# Ion density and sheath voltage from a pulsed methane plasma

## 1. Task

A flat substrate for carbon film growth faces a methane plasma. At $t=0$ its potential is stepped to a set value of −2000 V relative to the plasma. At a fixed time $t_m$ after the step, two quantities are read:

- the distance $s$ from the substrate to the edge of the electron-free layer;
- the charge $Q$ that the external circuit has delivered to a central disc of area $A$, taken as a positive magnitude. A guard ring at the same potential surrounds the disc.

Wanted: the ion density $n$ and the voltage $V_0$ that lies across the layer. The set voltage is left out of the first inversion, so that it can test the result. It is then used to sharpen $n$.

## 2. Data

All readings and uncertainties are made up for this exercise and rounded as data are.

| Pulse | $s$ (mm) | $Q$ (nC) |
|---|---|---|
| 1 | 10.7 | 6.91 |
| 2 | 10.2 | 7.04 |
| 3 | 10.5 | 6.88 |
| 4 | 10.1 | 7.02 |
| 5 | 10.7 | 6.97 |

Further data, with standard uncertainties:

- disc area $A=$ 20 cm²;
- reading time $t_m=$ 10 ns, uncertainty 1 ns;
- scale uncertainty of the distance: 1.5 %;
- scale uncertainty of the charge per area: 1 %;
- uncertainty of the set voltage: 20 V.

A scale error is common to all five pulses. The scatter is independent from pulse to pulse.

## 3. Premises

1. Planar geometry, singly charged positive ions, no negative ions.
2. Before the step the substrate is at plasma potential. The ions are at rest with uniform density $n$ up to its surface.
3. The step is instantaneous, and $V_0$ is constant afterwards.
4. At $t_m$ the layer holds no electrons. Beyond its sharp edge the plasma is neutral and field-free.
5. Ions do not collide before $t_m$. Their mass is assumed to be $M=$ 16 amu, the same for all.
6. The surface emits no electrons. The carbon film conducts, so its surface has the substrate's potential.

Convention: $x$ is measured from the initial sheath edge towards the substrate, and $V=0$ at that edge. $V_0$ is a positive magnitude, and so is $e$.

## 4. Forward model: the matrix sheath

First hold the ions fixed. Poisson's equation in the layer is

$$\frac{d^2V}{dx^2}=-\frac{en}{\varepsilon_0},\qquad V(0)=0,\quad V'(0)=0 .$$

Integrating twice gives

$$V(x)=-\frac{en x^2}{2\varepsilon_0},\qquad E(x)=-V'(x)=\frac{en x}{\varepsilon_0}.$$

The field points to the substrate. Setting $V(s_0)=-V_0$ gives the thickness:

$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{en}} .$$

The wall field follows from $E(s_0)=ens_0/\varepsilon_0$ and $en=2\varepsilon_0V_0/s_0^2$:

$$E_0=\frac{2V_0}{s_0}.$$

It is twice the mean field $V_0/s_0$, because the field rises linearly from zero.

**Electron temperature.** With $\lambda_{De}=\sqrt{\varepsilon_0kT_e/(ne^2)}$ the thickness can be written

$$s_0=\lambda_{De}\sqrt{\frac{2eV_0}{kT_e}} .$$

$T_e$ cancels in the product. Readings of $s$ and $Q$ therefore carry no information on $T_e$ in this model.

## 5. The reading time

**Electrons.** A test electron released at rest at $x_0$ in the matrix field obeys

$$\ddot x=-\omega_{pe}^2x,\qquad \omega_{pe}^2=\frac{ne^2}{\varepsilon_0m_e},\qquad x=x_0\cos\omega_{pe}t .$$

It reaches the edge at $t=\pi/(2\omega_{pe})$, whatever its starting point. This sets the time scale for clearing the layer.

**Ions.** An ion at $x$ has the initial acceleration $\omega_{pi}^2x$ towards the substrate, with $\omega_{pi}^2=ne^2/(\varepsilon_0M)$. To lowest order in $\omega_{pi}t$ it moves from $x$ to $x(1+\kappa)$, where

$$\kappa=\frac{\omega_{pi}^2t_m^2}{2}.$$

All ions of the layer are displaced in proportion to $x$. Their density thus stays uniform and drops to $n/(1+\kappa)$.

**Shift of the edge.** A thinner ion cloud holds less voltage, so at constant $V_0$ the edge retreats by some $\delta$ into the plasma. The voltage across the layer is

$$V_0=\frac{e}{\varepsilon_0}\int_{-\delta}^{s_0}n_i(x)\,(s_0-x)\,dx .$$

The newly uncovered strip has density $n$ to the order needed. To first order in $\kappa$ and $\delta$,

$$V_0=\frac{en}{\varepsilon_0}\left[s_0\delta+\frac{s_0^2}{2}(1-\kappa)\right].$$

Since $V_0=ens_0^2/(2\varepsilon_0)$, the brackets require $\delta=\kappa s_0/2$. The distance read at $t_m$ is

$$s=s_0\left(1+\frac{\kappa}{2}\right).$$

**Charge.** Let $\sigma=Q/A$, and let $\sigma_i$ be the ion charge per area that has landed by $t_m$.

- Net charge per area of the substrate: $-\sigma+\sigma_i$.
- Charge per area left in the layer: $ens-\sigma_i$.

The plasma beyond the edge is field-free, so by Gauss's law the two sum to zero:

$$\sigma=ens .$$

The landed charge drops out. This relation needs no correction for ion motion.

## 6. Inversion without the set voltage

The charge relation gives the density at once:

$$n=\frac{\sigma}{es}.$$

For the voltage, form the product of the readings and keep first order in $\kappa$:

$$\frac{\sigma s}{2\varepsilon_0}=\frac{ens_0^2}{2\varepsilon_0}\left(1+\frac{\kappa}{2}\right)^2=V_0(1+\kappa).$$

Hence, to the same order,

$$V_0=\frac{\sigma s}{2\varepsilon_0}(1-\kappa),\qquad \kappa=\frac{e\sigma t_m^2}{2\varepsilon_0Ms}.$$

The second formula is the definition of $\kappa$ with $n=\sigma/(es)$ inserted. Both unknowns now follow from readings.

**Numbers.**

- Means: $s=$ 10.44 mm, $Q=$ 6.964 nC.
- Charge per area: $\sigma=$ 3.48 × 10⁻⁶ C/m².
- Density: $n=$ 2.08 × 10¹⁵ m⁻³.
- Ion-motion term: $\kappa=$ 0.0114.
- Uncorrected product: $\sigma s/(2\varepsilon_0)=$ 2053 V.
- Sheath voltage: $V_0=$ 2030 V.

**Check of the time window.** The inferred density gives $\pi/(2\omega_{pe})=$ 0.610 ns and $1/\omega_{pi}=$ 66.3 ns. The reading time lies between them. This agrees with premise 4 and with the expansion in $\kappa$.

## 7. How the data errors carry through

**Errors of the means.** For $N$ independent readings of equal variance, the standard uncertainty of the mean is

$$u_s=\sqrt{\frac{\sum_i(s_i-\bar s)^2}{N(N-1)}},$$

and likewise for $Q$. The scale uncertainty $f$ adds in quadrature, since it is independent of the scatter:

$$r_s^2=\left(\frac{u_s}{\bar s}\right)^2+f_s^2,\qquad r_\sigma^2=\left(\frac{u_Q}{\bar Q}\right)^2+f_\sigma^2 .$$

| | Scatter of mean (%) | Scale (%) | Total (%) |
|---|---|---|---|
| distance | 1.20 | 1.5 | 1.92 |
| charge per area | 0.442 | 1 | 1.09 |

**Density.** From $\ln n=\ln\sigma-\ln s-\ln e$,

$$r_n^2=r_\sigma^2+r_s^2 .$$

**Voltage.** The term $\kappa$ varies as $\sigma t_m^2/(Ms)$. Differentiating $\ln V_0$ gives

$$\frac{\partial\ln V_0}{\partial\ln s}=\frac{1}{1-\kappa},\qquad
\frac{\partial\ln V_0}{\partial\ln\sigma}=\frac{1-2\kappa}{1-\kappa},$$

$$\frac{\partial\ln V_0}{\partial\ln t_m}=-\frac{2\kappa}{1-\kappa},\qquad
\frac{\partial\ln V_0}{\partial\ln M}=\frac{\kappa}{1-\kappa}.$$

| Source | Share in the uncertainty of $V_0$ (%) |
|---|---|
| distance | 1.94 |
| charge per area | 1.08 |
| reading time | 0.230 |
| sum in quadrature | 2.23 |

Results of the free inversion:

- $n=$ 2.08 × 10¹⁵ m⁻³ with standard uncertainty 4.6 × 10¹³ m⁻³;
- $V_0=$ 2030 V with standard uncertainty 45 V.

The ion mass was assumed, so it has no share in the table. Raising it by 1 amu would raise $V_0$ by 1.5 V.

**Correlation.** Both results use the same readings, so their errors are linked:

$$\mathrm{cov}(\ln n,\ln V_0)=\frac{(1-2\kappa)\,r_\sigma^2-r_s^2}{1-\kappa}.$$

The correlation coefficient is −0.52. A distance read too long lowers $n$ and raises $V_0$. A charge read too high raises both. Here the distance error outweighs the charge error, which makes the coefficient negative.

**Test against the set voltage.** The inferred $V_0$ differs from the set value by 30 V. This is less than one standard uncertainty of $V_0$, so the data are compatible with the full set voltage lying across the layer.

## 8. Inversion with the set voltage

Now take $V_0$ as the set value. First remove the ion motion from both readings, with $\kappa$ held at the value found above:

$$s_0=s\left(1-\frac{\kappa}{2}\right),\qquad \sigma_0=\sigma\left(1-\frac{\kappa}{2}\right).$$

The matrix sheath then yields two separate estimates of one density:

$$n_s=\frac{2\varepsilon_0V_0}{es_0^2},\qquad n_\sigma=\frac{\sigma_0^2}{2\varepsilon_0eV_0}.$$

The second comes from $\sigma_0=ens_0=\sqrt{2\varepsilon_0enV_0}$. The squares double the relative errors, to $2r_s$ and $2r_\sigma$.

**Best weight.** Combine the logarithms:

$$\ln n=w\ln n_s+(1-w)\ln n_\sigma .$$

For independent errors of $s$ and $\sigma$, the variance from the readings is

$$R^2=4w^2r_s^2+4(1-w)^2r_\sigma^2 .$$

Setting the derivative with respect to $w$ to zero gives

$$w=\frac{r_\sigma^2}{r_s^2+r_\sigma^2},\qquad R=\frac{2r_sr_\sigma}{\sqrt{r_s^2+r_\sigma^2}} .$$

The second derivative is positive, so this is the minimum.

- For $r_s=r_\sigma$ the weight is $\frac12$. Then $n=\sqrt{n_sn_\sigma}=\sigma/(es)$, the free result, and $V_0$ cancels.
- For unequal errors $R<r_n$, because $r_n^2-R^2=(r_s^2-r_\sigma^2)^2/(r_s^2+r_\sigma^2)$. The known voltage then adds information through the correlation.

**Error of the voltage.** $n_s$ rises in proportion to $V_0$, and $n_\sigma$ falls as $1/V_0$. Therefore

$$\frac{\partial\ln n}{\partial\ln V_0}=w-(1-w)=2w-1 .$$

With $r_U$ the relative uncertainty of the set voltage,

$$r_{n}'^{\,2}=R^2+(1-2w)^2r_U^2 .$$

To first order, a change $\Delta\kappa$ acts on $\ln n$ with the same factor $2w-1$. The timing uncertainty contributes 0.12 % in this way. This share, and the dependence of $\kappa$ on the readings, are left out of the sum.

The plot below shows both estimates and their weighted combination against the voltage taken for $V_0$, with the mean readings $s=$ 10.44 mm and $Q=$ 6.964 nC, $\kappa=$ 0.0114 and $w=$ 0.245 held fixed. The three curves meet at the free result, $V_0=$ 2030 V. The combined density varies less with $V_0$ than either estimate, and it falls because $n_\sigma$ has the larger weight.

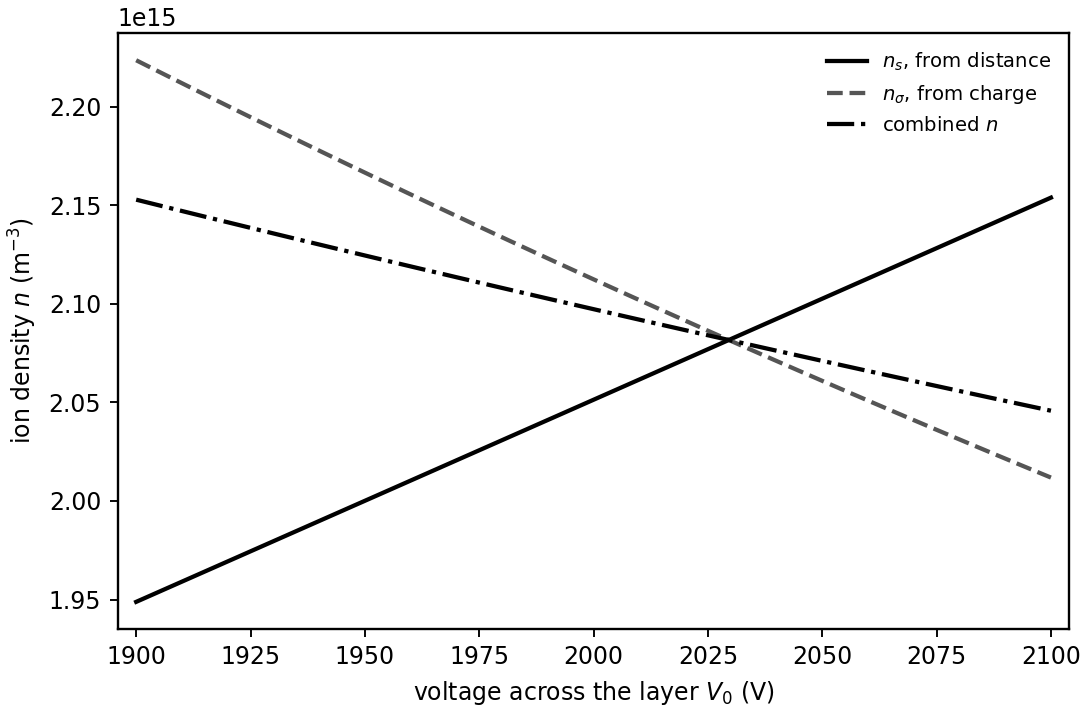

**Numbers.**

| Quantity | Value |
|---|---|
| $n_s$ (m⁻³) | 2.05 × 10¹⁵ |
| $n_\sigma$ (m⁻³) | 2.11 × 10¹⁵ |
| $w$ | 0.245 |
| combined $n$ (m⁻³) | 2.10 × 10¹⁵ |
| $R$ (%) | 1.90 |
| $r_n'$ (%) | 1.97 |
| free inversion, $r_n$ (%) | 2.21 |

## 9. Thickness and wall field of the matrix sheath

The combined density and the set voltage fix the sheath before ion motion. Since $s_0\propto\sqrt{V_0/n}$ and $E_0\propto\sqrt{nV_0}$, the total exponents of $V_0$, including its effect on the inferred $n$, are

$$\frac{\partial\ln s_0}{\partial\ln V_0}=\frac{1-(2w-1)}{2}=1-w,\qquad
\frac{\partial\ln E_0}{\partial\ln V_0}=\frac{1+(2w-1)}{2}=w .$$

The readings enter both through $\sqrt n$, with relative uncertainty $R/2$. Hence

$$r_{s_0}^2=\frac{R^2}{4}+(1-w)^2r_U^2,\qquad r_{E_0}^2=\frac{R^2}{4}+w^2r_U^2 .$$

- Thickness: $s_0=$ 10.3 mm, standard uncertainty 0.12 mm.
- Wall field: $E_0=$ 3.90 × 10⁵ V/m, standard uncertainty 3800 V/m.

For an assumed $kT_e=$ 2.5 eV the Debye length would be 0.257 mm, and the sheath would span 40.0 Debye lengths. Another choice of $T_e$ changes these two numbers and leaves $s_0$ as it is.

## 10. Exercises

**1. A wrong charge scale.** A recalibration shows that every charge reading was 2 % too high. How do the results shift?

*Solution.* To first order, $\Delta\ln\sigma=-g$ with $g$ the given fraction.

- Free density: change of −2.00 %.
- Free voltage: change of −1.98 %.
- Combined density, with $w$ and $\kappa$ held fixed: $\Delta\ln n=-2(1-w)g$, a change of −3.02 %.

The combined density responds more strongly, since most of its weight lies on $n_\sigma\propto\sigma^2$.

**2. More pulses.** Five times as many pulses are recorded, with the same scatter per pulse. What becomes of $R$?

*Solution.* The squared uncertainties of the means fall by a factor of 5, while the scale terms stay. $R$ goes from 1.90 % to 1.72 %. For $N\to\infty$ it tends to

$$R_\infty=\frac{2f_sf_\sigma}{\sqrt{f_s^2+f_\sigma^2}},$$

here 1.66 %. Below this value, repetition does not help. The scales themselves must be calibrated better.

**3. Ion motion ignored.** By how much is $V_0$ overstated if $\kappa$ is set to zero in the free inversion?

*Solution.* The result is then $\sigma s/(2\varepsilon_0)$, which exceeds the corrected value by 23 V. The density $\sigma/(es)$ does not change.